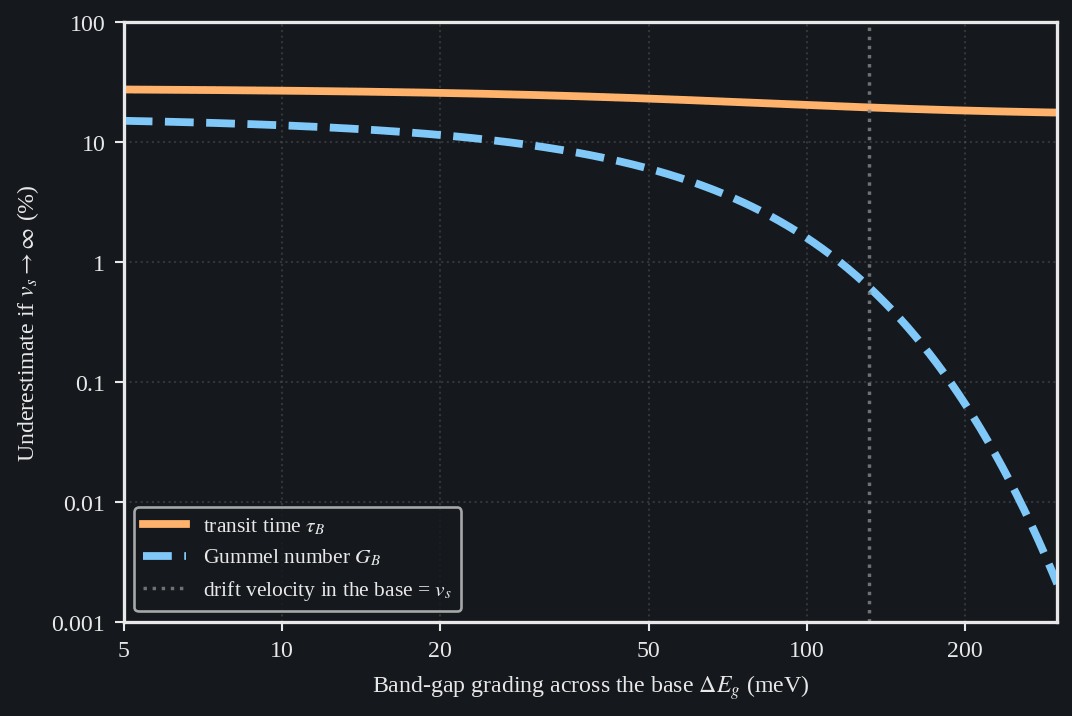

Suppose you let electrons leave the base infinitely fast, instead of at the saturation velocity $v_s$. What do you get wrong? This is a model transistor at 300 K: a silicon-like, uniformly doped base, 31 nm wide, whose band gap narrows steadily towards the collector.

Start at the left edge. Both curves are above 10 %, so both quantities need the finite exit velocity. Now go to 100 meV. The dashed blue curve has dropped to between 1 and 2 %, but the orange one is still near 20 %. The same neglected effect nearly vanishes from one quantity and stays in the other. Why?

A finite exit velocity means that electrons pile up at the collector edge. Blue is the Gummel number, and the collector current is inversely proportional to it. To hold back that current, the pile-up must make itself felt at the emitter, uphill against the built-in field. That costs a Boltzmann factor, $e^{-\Delta E_g/k_BT}$, which at 100 meV is about 0.02.

Orange is the transit time: stored charge divided by current. Here the pile-up counts wherever it sits. A stronger field does squeeze it into a thinner layer, but it also speeds up the drift through the rest of the base. For strong grading both contributions shrink as $1/\Delta E_g$, so their ratio settles at $D/(Wv_s) \approx 0.20$, with $D$ the diffusion coefficient and $W$ the base width. The missing share is then $0.20/1.20$, about 17 %. That is the floor the orange curve is approaching on the right.

But look at the dotted line, near 130 meV. There the drift velocity inside the base reaches $v_s$. To its right, the model has electrons drifting faster than saturation allows, because it keeps the mobility constant. So treat that floor as a property of the equations, not a prediction for a device. The lesson is already clear left of the line: a boundary condition that is harmless for the current can still spoil the speed.